# Neumann freezing from a cold wall: limits and scaling

## Premises

I take a melt at rest that fills $x>0$ at its melting temperature $T_m$. From $t=0$ the wall at $x=0$ is held at $T_w=T_m-\Delta T$, with $\Delta T>0$, and solid occupies $0<x<s(t)$, with $s(0)=0$. The front is planar and stays at $T_m$. The solid has constant conductivity $k$, specific heat $c$ and thermal diffusivity $D=k/(\rho c)$, and $L$ is the latent heat per unit mass. Both phases have the density $\rho$, so freezing drives no flow, and heat moves by conduction. The melt then stays at $T_m$ and carries no heat flux.

The latent heat released at the front must be conducted into the solid, so $\rho L\dot s=k\,\partial_xT$ at $x=s$. With $\theta=(T-T_w)/\Delta T$ the problem reads

$$\partial_t\theta=D\,\partial_x^2\theta,\qquad \theta(0,t)=0,\qquad \theta(s,t)=1,\qquad \dot s=S\,D\,\partial_x\theta\big|_{x=s}, \tag{1}$$

where I have defined the Stefan number

$$S=\frac{c\,\Delta T}{L}.$$

## Dimensional analysis and solution

The parameters left in (1) are the pure number $S$ and the diffusivity $D$. No length and no time can be formed from them, so $s/\sqrt{Dt}$ depends on $S$ alone. I write $s=2b\sqrt{Dt}$ and take $\theta$ to be a function of $\eta=x/(2\sqrt{Dt})$. The heat equation becomes $\theta''+2\eta\,\theta'=0$, and the two boundary values give $\theta=\operatorname{erf}\eta/\operatorname{erf}b$. The front condition is then

$$b\sqrt{\frac Dt}=\frac{S\,D\,e^{-b^2}}{\sqrt{\pi Dt}\,\operatorname{erf}b}.$$

Time cancels, and I obtain the Neumann solution

$$s=2b\sqrt{Dt},\qquad F(b)\equiv\sqrt\pi\,b\,e^{b^2}\operatorname{erf}b=S. \tag{2}$$

For $b>0$ the function $F$ rises monotonically from zero to infinity, so each $S>0$ has one positive root. The front speed is $\dot s=s/(2t)$, and the heat flux into the wall is

$$q_w=\frac{k\,\Delta T}{\sqrt{\pi Dt}\,\operatorname{erf}b}. \tag{3}$$

Logarithmic differentiation of (2) gives $F'/F=1/b+2b+2b/S$. The local scaling exponent is therefore

$$n\equiv\frac{d\ln b}{d\ln S}=\frac{1}{1+2b^2+2b^2/S}. \tag{4}$$

Under small changes of the parameters the thickness scales as $(kt/\rho)^{1/2}\,\Delta T^{\,n}L^{-n}c^{\,n-1/2}$.

## Small Stefan number

The function $G=F/b$ obeys $G'=2bG+2$ with $G(0)=0$. Matching powers of $b$ and setting $y=2b^2$, I find

$$S=\sum_{j=0}^{\infty}\frac{y^{j+1}}{(2j+1)!!}=y+\frac{y^2}{3}+\frac{y^3}{15}+\dots \tag{5}$$

Inverting the series gives $y=S-S^2/3+7S^3/45+O(S^4)$, and the square root gives

$$b=\sqrt{\frac S2}\left[1-\frac S6+\frac{23S^2}{360}+O(S^3)\right]. \tag{6}$$

The leading term defines a reference thickness,

$$s_0=\sqrt{2SDt}=\sqrt{\frac{2k\,\Delta T\,t}{\rho L}}. \tag{7}$$

The specific heat has dropped out of $s_0$. Correspondingly, (4) becomes $n=1/2-S/6+O(S^2)$, and the exponent of $c$ vanishes as $-S/6$.

To find the origin of the first correction I expand the profile in $\xi=x/s$:

$$\theta=\xi+\frac S6\,\xi\,(1-\xi^2)+O(S^2).$$

At leading order the profile is linear, and $\rho L\dot s=k\Delta T/s$ integrates to (7). The curvature term changes the slope at the front by the factor $1-S/3$. This lowers $s^2$ by the fraction $S/3$ and $s$ by the fraction $S/6$. The parameter that controls the departure from a linear profile is $s\dot s/D=y$, the ratio of the diffusion time $s^2/D$ to the growth time $s/\dot s$.

The series (5) also bounds the error of $s_0$ at finite $S$. Its terms are positive, so $y<S$. Since $(2j+1)!!\ge 3^j$, comparison with a geometric series gives $S<y/(1-y/3)$ for $y<3$, which rearranges to $y>S/(1+S/3)$. For $y\ge3$ this last inequality holds because its right side is below 3. Hence, for every $S>0$,

$$\frac{1}{\sqrt{1+S/3}}<\frac{s}{s_0}<1. \tag{8}$$

## Large Stefan number

For large $b$ I put $\operatorname{erf}b=1-\operatorname{erfc}b$ in (2), which gives

$$\sqrt\pi\,b\,e^{b^2}=S+r,\qquad r=\sqrt\pi\,b\,e^{b^2}\operatorname{erfc}b=\int_0^\infty e^{-p-p^2/(4b^2)}\,dp. \tag{9}$$

The integral follows by writing the integration variable of $\operatorname{erfc}b$ as $b+p/(2b)$. It shows that $0<r<1$, and expanding the integrand gives $r=1-1/(2b^2)+O(b^{-4})$.

Squaring (9) yields $2b^2e^{2b^2}=2(S+r)^2/\pi$. Let $W$ be the principal branch of the Lambert function, defined by $We^W=z$ and increasing for $z>0$. The limits on $r$ then bracket the root for every $S>0$:

$$b_-<b<b_+,\qquad b_-^2=\frac12W\!\left(\frac{2S^2}{\pi}\right),\qquad b_+^2=\frac12W\!\left(\frac{2(S+1)^2}{\pi}\right). \tag{10}$$

For an elementary form I set $\Lambda=\ln(S/\sqrt\pi)$. The logarithm of (9) is $b^2+\tfrac12\ln b^2=\Lambda+O(1/S)$, and iterating from $b^2=\Lambda$ gives

$$b^2=\Lambda-\frac12\ln\Lambda+\frac{\ln\Lambda}{4\Lambda}+O\!\left(\frac{\ln^2\Lambda}{\Lambda^2}\right). \tag{11}$$

At fixed $Dt$ the thickness thus grows as $\sqrt{\ln S}$, and the exponent $n$ falls to zero as $1/(2\ln S)$.

The definitions of $F$ and $r$ give $1/\operatorname{erf}b=1+r/S$, so (3) becomes

$$q_w=\frac{k\,\Delta T}{\sqrt{\pi Dt}}\left(1+\frac rS\right).$$

As $S\to\infty$ the wall flux loses its dependence on $L$, with a leading relative correction $1/S$.

## The crossover in Stefan number

I locate the crossover from the heat budget. Since $q_w\propto t^{-1/2}$, the heat drawn per unit area up to time $t$ is $Q=2q_wt$. Dividing by the latent part $\rho Ls$ and using (2), I get

$$\frac{Q}{\rho Ls}=\frac{S}{\sqrt\pi\,b\operatorname{erf}b}=e^{b^2}.$$

Latent heat is therefore the fraction $e^{-b^2}$ of the heat removed. The remainder is the sensible heat given up as the solid cools below $T_m$. I define the crossover by equality of the two parts, which means $b^2=\ln2$ and

$$S_\times=2\sqrt{\pi\ln2}\;\operatorname{erf}\sqrt{\ln2}.$$

Its value is $S_\times$ = 2.25. The table compares the root of (2) with the limiting forms on both sides; I list the three-term series (6) for $S\le1$.

| $S$ | root $b$ | series (6) | $b_-$ | $b_+$ | $n$ | latent fraction |
|---|---|---|---|---|---|---|
| 0.1 | 0.2200 | 0.2200 | 0.05624 | 0.4887 | 0.484 | 0.953 |
| 1 | 0.6201 | 0.6344 | 0.4576 | 0.6956 | 0.394 | 0.681 |
| 10 | 1.257 | | 1.233 | 1.262 | 0.223 | 0.206 |
| 100 | 1.851 | | 1.849 | 1.851 | 0.126 | 0.0325 |

At $S$ = 1 the series exceeds the root by 2.3 %. At $S$ = 10 the upper bound $b_+$ exceeds it by 0.40 %.

The root of (2) bends gradually away from the line $\sqrt{S/2}$ and, beyond $S_\times$, runs in the closing gap between $b_-$ and $b_+$. All four are plotted against $S$ on logarithmic axes, so the slope of the root is the exponent $n$, which falls from $1/2$ as $S$ grows. The bounds (10) hold throughout, but at small $S$ they lie far apart and the leading term of (6) is the better estimate.

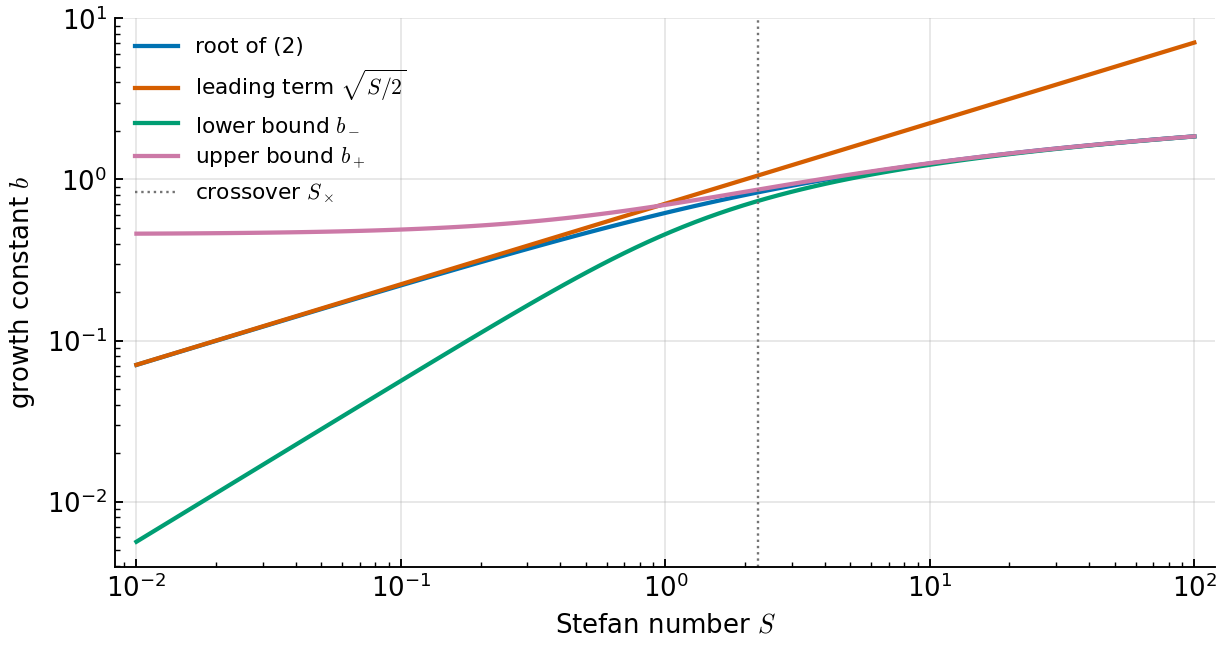

## Numbers for silicon on a chill plate

The plate is $\Delta T$ = 100 K below the melting point. I represent the silicon by a model solid with assumed round parameters: $k$ = 20 W/(m K), $\rho$ = 2300 kg/m³, $c$ = 1000 J/(kg K), $L$ = 1800 kJ/kg and $T_m$ = 1700 K. The numbers that follow belong to this model.

These inputs give $D$ = 8.70 mm²/s and $S$ = 0.0556. The root of (2) is $b$ = 0.1652, against the leading term $\sqrt{S/2}$ = 0.1667. The ratio $s/s_0$ is 0.99093, and the lower bound in (8) is 0.99087. Latent heat makes up 97.3 % of the heat removed, and the exponent of $\Delta T$ is $n$ = 0.491.

| $t$ (s) | $s$ (mm) | $\dot s$ (mm/s) | $q_w$ (MW/m²) |
|---|---|---|---|
| 1 | 0.974 | 0.487 | 2.07 |
| 10 | 3.08 | 0.154 | 0.655 |
| 100 | 9.74 | 0.0487 | 0.207 |

A positive wall temperature requires $\Delta T<T_m$, so in this model $S$ stays below $cT_m/L$ = 0.944. That is less than $S_\times$, so latent heat is the larger part of the heat removed at any wall temperature.

The compiled conductivity of silicon, 130 W/(m K) (Ioffe Institute), has no stated temperature, so I do not adopt it for a solid near $T_m$. Because $k$ does not enter $S$, substituting it would leave $b$ unchanged and multiply each thickness in the table by 2.55.

## Short and long times: contact and interface kinetics

In (2) the front speed diverges as $t\to0$, and no crossover in time exists because (1) contains no length. I now relax two premises. The flux across the contact with the plate is $h\,[T(0,t)-T_w]$, with a constant conductance $h$. The front has a temperature $T_i$ set by the linear kinetic law $\dot s=\mu\,(T_m-T_i)$, with a constant coefficient $\mu$.

I work in the limit $S\to0$, dropping the sensible heat of both phases, so the profile in the solid is linear. The contact and the solid then carry the latent heat in series:

$$\rho L\dot s\left(\frac sk+\frac1h\right)=\Delta T-\frac{\dot s}{\mu}.$$

Collecting the terms in $\dot s$ gives

$$\dot s=\frac{k\,\Delta T}{\rho L\,(s+\ell)},\qquad \ell=\ell_h+\ell_\mu,\qquad \ell_h=\frac kh,\qquad \ell_\mu=\frac{k}{\rho L\mu}. \tag{12}$$

Here $s\dot s/D=Ss/(s+\ell)<S$, so the parameter that controls the curvature of the profile stays small throughout. Integration from $s(0)=0$ gives $s^2+2\ell s=s_0^2$, or

$$\frac{s}{s_0}=g(\varepsilon)\equiv\sqrt{1+\varepsilon^2}-\varepsilon,\qquad \varepsilon=\frac{\ell}{s_0}. \tag{13}$$

The two limits of $g$ are

$$g=1-\varepsilon+\frac{\varepsilon^2}{2}+\dots\quad(\varepsilon\ll1),\qquad g=\frac{1}{2\varepsilon}\left(1-\frac{1}{4\varepsilon^2}+\dots\right)\quad(\varepsilon\gg1). \tag{14}$$

I place the crossover where the leading terms meet, at $\varepsilon=1/2$. This corresponds to the time

$$t_\times=\frac{2\rho L\ell^2}{k\,\Delta T}.$$

For $t\ll t_\times$ growth is linear, $s=v_0t\,(1-t/t_\times+\dots)$, with the finite initial speed $v_0=k\Delta T/(\rho L\ell)$. For $t\gg t_\times$ the square-root law returns with an offset, $s=s_0-\ell+\ell^2/(2s_0)+\dots$ The undercooling of the front is $T_m-T_i=\Delta T\,\ell_\mu/(s+\ell)$, which decays as $t^{-1/2}$ at long times.

I assume $h$ = 10 kW/(m² K) and $\mu$ = 0.1 m/(s K). Then $\ell_h$ = 2 mm and $\ell_\mu$ = 48.3 nm, so the contact sets the crossover: $t_\times$ = 16.6 s and $v_0$ = 0.242 mm/s. With perfect contact, $h\to\infty$, kinetics would put the crossover at 9.66 ns. At $t$ = 100 s, equation (13) gives a thickness of 8.03 mm, against $s_0$ = 9.83 mm, and the front is undercooled by 0.482 mK.

The leading corrections $\varepsilon$ and $S/6$ are equal when $s_0=6\ell/S$, that is, at $t=9t_\times/S^2$. In the model this requires $s_0$ = 216 mm; for thinner layers the resistance correction is the larger.

## Small and large superheat

I return to perfect contact and a front at $T_m$, and start the melt at $T_m+\Delta T_l$. The melt has constant properties $k_l$, $c_l$ and $D_l=k_l/(\rho c_l)$. Two new groups appear:

$$\nu=\sqrt{\frac{D}{D_l}},\qquad \sigma=\frac{c_l\,\Delta T_l}{\nu L}.$$

There is still no length, so $s=2b\sqrt{Dt}$ keeps its form. The temperature of the melt is

$$T=T_m+\Delta T_l\left[1-\frac{\operatorname{erfc}\big(x/(2\sqrt{D_lt})\big)}{\operatorname{erfc}(\nu b)}\right].$$

Subtracting the flux that arrives from the melt in the front condition, I obtain

$$\sqrt\pi\,b=\frac{S\,e^{-b^2}}{\operatorname{erf}b}-\frac{\sigma\,e^{-\nu^2b^2}}{\operatorname{erfc}(\nu b)}, \tag{15}$$

which reduces to (2) at $\sigma=0$. For $b\ll1$ and $\nu b\ll1$ it becomes the quadratic $b^2+\sigma b/\sqrt\pi=S/2$. Its positive root contains the same function as (13):

$$\frac{s}{s_0}=g(\varepsilon_l),\qquad \varepsilon_l=\frac{\sigma}{\sqrt{2\pi S}}. \tag{16}$$

This is the limit $S\to0$ at fixed $\varepsilon_l$ and $\nu$, and the expansions (14) carry over. Weak superheat lowers the thickness by the fraction $\varepsilon_l$, which does not decay with time. Strong superheat gives

$$s=\frac{k\,\Delta T}{k_l\,\Delta T_l}\sqrt{\pi D_lt}\left(1-\frac{1}{4\varepsilon_l^2}+\dots\right).$$

The leading term is free of $L$: it equates the flux $k\Delta T/s$ through the solid to the flux $k_l\Delta T_l/\sqrt{\pi D_lt}$ from the melt. The crossover $\varepsilon_l=1/2$ lies at the superheat

$$\Delta T_{l,\times}=\frac{\nu L}{c_l}\sqrt{\frac{\pi S}{2}},$$

which scales as $\sqrt{\Delta T}$.

For the model melt I assume $k_l$ = 50 W/(m K), $c_l$ = 1000 J/(kg K) and $\Delta T_l$ = 20 K. These give $\nu$ = 0.632, $\varepsilon_l$ = 0.0297 and $\Delta T_{l,\times}$ = 336 K. The root of the full equation (15) is $b$ = 0.1598, which is 3.2 % below the root without superheat. The leading corrections $\varepsilon_l$ and $S/6$ are equal at a superheat of 6.2 K.

## The three corrections side by side

I apply each effect separately to the reference thickness $s_0$ and evaluate the model at $t$ = 100 s.

| Effect | Leading relative change | Crossover | Reduction of $s$ below $s_0$ |
|---|---|---|---|
| Sensible heat of the solid, (2) | $-S/6$ | $S=S_\times$ | 0.91 % |
| Superheat, (16) | $-\sigma/\sqrt{2\pi S}$ | $\Delta T_l=\Delta T_{l,\times}$ | 2.9 % |
| Contact and kinetics, (13) | $-\ell/s_0$ | $t=t_\times$ | 18 % |

With the assumed parameters, the contact causes the largest reduction at this time and the sensible heat the smallest. At fixed time and superheat, the sensible-heat term grows in proportion to $\Delta T$, while the other two fall as $\Delta T^{-1/2}$. Within the regime of small $S$, a colder plate therefore increases the relative departure of (2) from $s_0$ and reduces the relative corrections to it from contact, kinetics and superheat.